\section{Breakdown spot position from current partition}

A conducting spot in a gate dielectric draws current from the channel at one place. When source and drain are both grounded, this current is shared between the two terminals according to the resistance on either side of the spot. The ratio of the terminal currents therefore gives the position of the spot along the channel. This section derives the relation, extends it to a spot of any lateral position and to successive spots, and obtains the distribution of spot separations against which measured positions can be compared.

\subsection{Premises and conventions}

The device is a p-channel transistor with a silicon oxynitride gate dielectric. The coordinate $x$ runs along the channel from its source end, $x=0$, to its drain end, $x=L$. The coordinate $y$ runs across the channel width, $0<y<W$. The premises are as follows.

\begin{enumerate}
\item Source and drain terminals are held at zero potential, and the gate is held at a negative potential that inverts the channel.
\item The inversion layer is an ohmic sheet of uniform sheet resistance $\rho_{\mathrm c}$. Its resistance per unit length is $r=\rho_{\mathrm c}/W$, so the channel resistance is $rL$.
\item The source and drain extensions are ohmic sheets in series with the channel. Their resistances are $R_s$ and $R_d$.
\item Current leaves the sheet through the dielectric and through no other path. In particular, the sheet exchanges no current with the n-well.
\item The spot lies above the channel, $0\le x_0\le L$.
\end{enumerate}

With a negative gate, conventional current enters the device at source and drain, flows along the sheet to the spot, and leaves through the gate. The terminal currents $I_s$ and $I_d$ are counted positive when they enter the device. Let $I_b$ be the current drawn by the spot. Charge conservation in the steady state gives
\begin{equation}
I_s+I_d=I_b .
\label{eq:kcl}
\end{equation}
The quantity to be interpreted is the drain fraction
\begin{equation}
F=\frac{I_d}{I_s+I_d}.
\label{eq:Fdef}
\end{equation}
Reversing the sign convention of both currents leaves $F$ unchanged.

\subsection{Partition in one dimension}

Suppose first that the current is drawn uniformly across the width at $x=x_0$, so that the potential $\varphi$ depends on $x$ alone. Between the source terminal and $x_0$ the whole current $I_s$ flows through the resistance $R_s+rx_0$. The potential falls in the direction of the current, hence
\begin{equation}
\varphi(x_0)=-\left(R_s+rx_0\right)I_s .
\label{eq:left}
\end{equation}
On the other side, $I_d$ flows from the drain terminal through the resistance $R_d+r(L-x_0)$, hence
\begin{equation}
\varphi(x_0)=-\left[R_d+r(L-x_0)\right]I_d .
\label{eq:right}
\end{equation}
The potential at $x_0$ has one value, so the two right-hand sides are equal:
\begin{equation}
\left(R_s+rx_0\right)I_s=\left[R_d+r(L-x_0)\right]I_d .
\label{eq:balance}
\end{equation}
Substitute $I_s=I_b-I_d$ from \eqref{eq:kcl} and collect the terms in $I_d$:
\begin{equation}
\left(R_s+rx_0\right)I_b=\left[R_s+rx_0+R_d+r(L-x_0)\right]I_d .
\end{equation}
The terms in $x_0$ cancel inside the bracket, which leaves the total resistance between the terminals,
\begin{equation}
R_T=R_s+R_d+rL .
\end{equation}
Division by $R_T I_b$ gives the partition law
\begin{equation}
F=\frac{R_s+rx_0}{R_s+R_d+rL}.
\label{eq:main}
\end{equation}
The resistance on the source side appears in the numerator of the drain fraction: a spot farther from the source draws a larger share of its current from the drain. For $R_s=R_d=0$ the law reduces to
\begin{equation}
F=\frac{x_0}{L}.
\label{eq:simple}
\end{equation}

\subsection{A spot localised across the width}

A spot that occupies a small part of the width makes the current spread in two dimensions. The partition law survives this change, as the following argument shows.

Let the extensions occupy $-a_s<x<0$ and $L<x<L+a_d$, with equipotential terminals at the outer edges $x=-a_s$ and $x=L+a_d$. Let the sheet resistance $\rho(x)$ depend on $x$ alone, with $\rho=\rho_{\mathrm c}$ in the channel. Then
\begin{equation}
R_s=\frac1W\int_{-a_s}^{0}\rho\,dx,\qquad
R_d=\frac1W\int_{L}^{L+a_d}\rho\,dx .
\end{equation}
The current per unit width in the sheet is $\mathbf K=-\rho^{-1}\nabla\varphi$. Let $g(x,y)$ be the current drawn from the sheet per unit area, a bounded function whose integral is $I_b$. Conservation of charge requires
\begin{equation}
\nabla\cdot\mathbf K=-g .
\label{eq:cont}
\end{equation}
No current crosses the side edges $y=0$ and $y=W$.

Define the weight function
\begin{equation}
w(x)=\frac{1}{WR_T}\int_{-a_s}^{x}\rho(x')\,dx' .
\label{eq:w}
\end{equation}
It equals 0 at the source terminal and 1 at the drain terminal, and its derivative is $\rho/(WR_T)$. Multiply \eqref{eq:cont} by $w$ and use the product rule:
\begin{equation}
\nabla\cdot(w\mathbf K)-\mathbf K\cdot\nabla w=-wg .
\label{eq:product}
\end{equation}
The second term is
\begin{equation}
-\mathbf K\cdot\nabla w=\frac1\rho\,\frac{\partial\varphi}{\partial x}\,\frac{\rho}{WR_T}
=\frac{1}{WR_T}\,\frac{\partial\varphi}{\partial x}.
\end{equation}
The sheet resistance has cancelled. Integration over $x$ from terminal to terminal gives the difference of the two terminal potentials, which is zero for every $y$. The second term of \eqref{eq:product} thus contributes nothing to the integral over the sheet.

By the divergence theorem, the first term becomes the outward flux of $w\mathbf K$ through the boundary. This flux vanishes at the side edges, where no current crosses, and at the source terminal, where $w=0$. At the drain terminal $w=1$, and the outward flux of $\mathbf K$ is $-I_d$ because $I_d$ enters there. The integral of \eqref{eq:product} is therefore $-I_d=-\int wg\,dx\,dy$, or
\begin{equation}
I_d=\int w(x)\,g(x,y)\,dx\,dy .
\label{eq:general}
\end{equation}

Within the channel, \eqref{eq:w} gives $w(x)=(R_s+rx)/R_T$, which is linear in $x$. For a spot that lies wholly above the channel, \eqref{eq:general} becomes
\begin{equation}
I_d=I_b\,\frac{R_s+rx_0}{R_T},\qquad
x_0=\frac{1}{I_b}\int x\,g\,dx\,dy .
\label{eq:centroid}
\end{equation}
This is \eqref{eq:main}, with $x_0$ now defined as the current-weighted mean position of the spot. The coordinate $y$ has dropped out: the partition holds for any lateral position, and for the same reason it gives no information about that position.

\subsection{Inversion and the effect of the extensions}

Solving \eqref{eq:main} for the position gives
\begin{equation}
x_0=\frac{F R_T-R_s}{r}.
\label{eq:inverse}
\end{equation}
Since $0\le x_0\le L$, the fraction must satisfy
\begin{equation}
\frac{R_s}{R_T}\le F\le\frac{R_s+rL}{R_T}.
\label{eq:range}
\end{equation}
A value outside this interval contradicts at least one premise or one of the resistances used.

Suppose that \eqref{eq:simple} is applied although the extensions have resistance. The position so obtained is the apparent position $LF$. To compare it with the true position, define
\begin{equation}
\kappa=\frac{rL}{R_T},\qquad x_*=\frac{R_s}{R_s+R_d}\,L .
\end{equation}
Because $R_s+R_d=(1-\kappa)R_T$, the first part of \eqref{eq:main} is $R_s/R_T=(1-\kappa)x_*/L$. The second part is $\kappa x_0/L$. Their sum, multiplied by $L$, is
\begin{equation}
LF=x_*+\kappa\,(x_0-x_*).
\label{eq:shrink}
\end{equation}
The apparent positions are contracted by the factor $\kappa<1$ toward the point $x_*$, which is the one position that \eqref{eq:simple} returns correctly. For equal extensions this point is the middle of the channel. Equation \eqref{eq:shrink} also fixes the sensitivity: at given resistances, an error $\delta F$ in the fraction produces an error $L\,\delta F/\kappa$ in the position.

\subsection{Successive spots}

Equation \eqref{eq:general} is linear in $g$. If spots at $x_1$ and $x_2$ draw the currents $I_1$ and $I_2$, and $F(x)$ denotes the right-hand side of \eqref{eq:main} at position $x$, then
\begin{equation}
I_d=F(x_1)I_1+F(x_2)I_2 .
\end{equation}
The fraction formed from the total currents thus gives the current-weighted mean of $x_1$ and $x_2$. To separate the spots, the terminal currents are recorded before and after the second one forms. Let $\Delta I_s$ and $\Delta I_d$ be the increments. If $I_1$ does not change, the first spot cancels from both increments, and
\begin{equation}
\frac{\Delta I_d}{\Delta I_s+\Delta I_d}=F(x_2).
\label{eq:increment}
\end{equation}
A background leakage with unchanged terminal currents cancels in the same way, also for the first spot.

If $I_1$ changes by $\delta$ when the second spot forms, the increments are $\Delta I_d=F(x_2)I_2+F(x_1)\delta$ and $\Delta I_s+\Delta I_d=I_2+\delta$. Since $F$ is linear in position, inversion of the measured ratio returns the weighted position
\begin{equation}
\hat x_2=\frac{x_2I_2+x_1\delta}{I_2+\delta},\qquad
\hat x_2-x_2=\frac{(x_1-x_2)\,\delta}{I_2+\delta}.
\label{eq:delta}
\end{equation}
A fall of the first current, $-I_2<\delta<0$, moves the estimate away from the first spot.

\subsection{Separation of uncorrelated spots}

Let the two spots form independently, each with uniform probability over the channel area. Integration over $y$ leaves $x_1$ and $x_2$ independent and uniform on $[0,L]$. The pair $(x_1,x_2)$ is then uniform over a square of area $L^2$. Let $D=|x_1-x_2|$ be the separation along the channel.

The condition $D>d$, with $0\le d\le L$, selects two right triangles in opposite corners of the square. Each has two legs of length $L-d$, so their combined area is $(L-d)^2$. Hence
\begin{equation}
P(D>d)=\left(1-\frac dL\right)^2 .
\label{eq:survival}
\end{equation}
The probability density is minus the derivative of this expression with respect to $d$:
\begin{equation}
p(d)=\frac2L\left(1-\frac dL\right),\qquad 0\le d\le L .
\label{eq:density}
\end{equation}
Integration by parts expresses the mean through \eqref{eq:survival}. The boundary term $-d\,P(D>d)$ vanishes at both limits, so
\begin{equation}
\langle D\rangle=\int_0^L d\,p(d)\,\mathrm dd
=\int_0^L\left(1-\frac dL\right)^2\mathrm dd=\frac L3 .
\label{eq:mean}
\end{equation}
The second moment is
\begin{equation}
\langle D^2\rangle=\frac2L\int_0^L\left(d^2-\frac{d^3}{L}\right)\mathrm dd
=\frac2L\left(\frac{L^3}{3}-\frac{L^3}{4}\right)=\frac{L^2}{6},
\end{equation}
and the variance is $L^2/6-L^2/9=L^2/18$.

The extensions affect this comparison. By \eqref{eq:shrink}, the apparent separation is
\begin{equation}
L\,|F(x_1)-F(x_2)|=\kappa D ,
\label{eq:appsep}
\end{equation}
with mean $\kappa L/3$. Uncorrected positions of uncorrelated spots therefore have a mean separation below $L/3$ and imitate an attraction between spots. The correction \eqref{eq:inverse} has to precede the statistical comparison.

\subsection{Numerical illustration}

Consider a model pFET with a silicon oxynitride gate dielectric and a channel length of 45 nm. Its assumed parameters are a width of 1 $\mu$m, a channel sheet resistance of 10000 $\Omega$ per square, and extension resistances $R_s=$ 100 $\Omega$ and $R_d=$ 150 $\Omega$. The resistance per unit length is $r=$ 10.0 $\Omega$/nm, the channel resistance is $rL=$ 450 $\Omega$, and the total is $R_T=$ 700 $\Omega$. The contraction factor is $\kappa=$ 0.643.

Two spots form one after the other at constant gate bias. The terminal currents, made up for this exercise, are as follows.

\begin{center}
\begin{tabular}{lcc}
State & $I_s$ ($\mu$A) & $I_d$ ($\mu$A)\\
\hline
Before breakdown & 0.02 & 0.02\\
After first spot & 1.52 & 0.52\\
After second spot & 2.12 & 1.42
\end{tabular}
\end{center}

The background leakage and the first spot current are taken as unchanged by later events, so \eqref{eq:increment} applies to each step. The first increments are $\Delta I_s=$ 1.50 $\mu$A and $\Delta I_d=$ 0.500 $\mu$A, which give $F_1=$ 0.250. The second are $\Delta I_s=$ 0.600 $\mu$A and $\Delta I_d=$ 0.900 $\mu$A, which give $F_2=$ 0.600. Both fractions lie within the interval \eqref{eq:range}, which here extends from 0.143 to 0.786.

Equation \eqref{eq:inverse} then places the spots at
\begin{center}
$x_1=$ 7.50 nm \quad and \quad $x_2=$ 32.0 nm
\end{center}
from the source end of the channel. The uncorrected rule \eqref{eq:simple} would give 11.2 nm and 27.0 nm. Both values are displaced toward $x_*=$ 18.0 nm, as \eqref{eq:shrink} requires.

The drain fraction $F$ is plotted against the spot position $x_0$ according to \eqref{eq:main}, with $R_s=$ 100 $\Omega$, $R_d=$ 150 $\Omega$ and $rL=$ 450 $\Omega$ held fixed, and according to the uncorrected rule \eqref{eq:simple}. The two lines cross at $x_*$, and the law with extensions is the less steep one. Each measured fraction, drawn as a horizontal line, therefore meets it farther from $x_*$ than it meets the uncorrected rule.

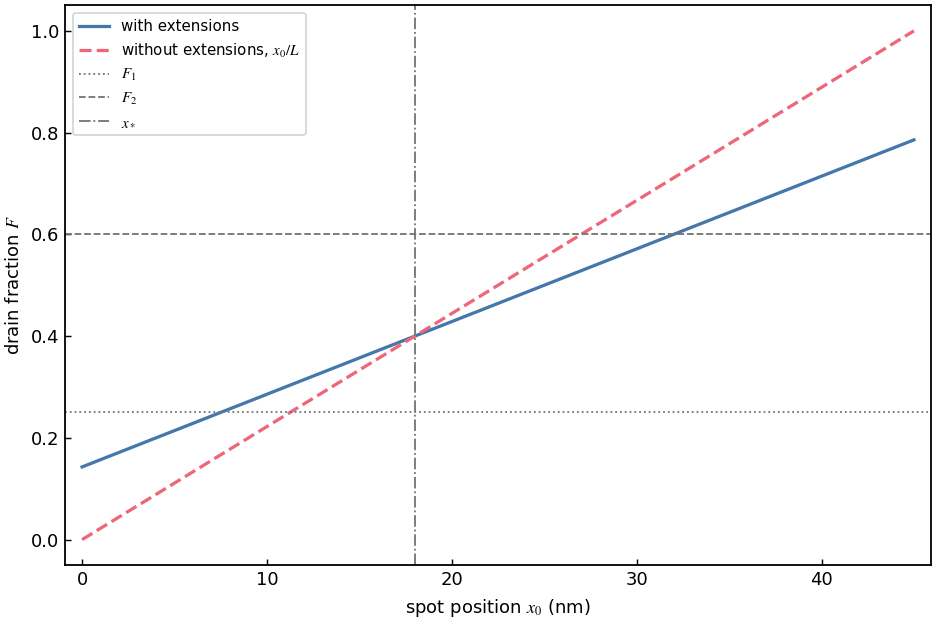

The corrected separation is 24.5 nm, whereas the uncorrected one is 15.8 nm. For uncorrelated spots the mean separation is $L/3=$ 15.0 nm, and \eqref{eq:survival} gives a probability of 0.208 for a separation larger than the corrected value. Inserting the uncorrected separation into the same formula would give 0.422. In this model device, neglect of the extension resistance thus makes the pair appear closer together than it is.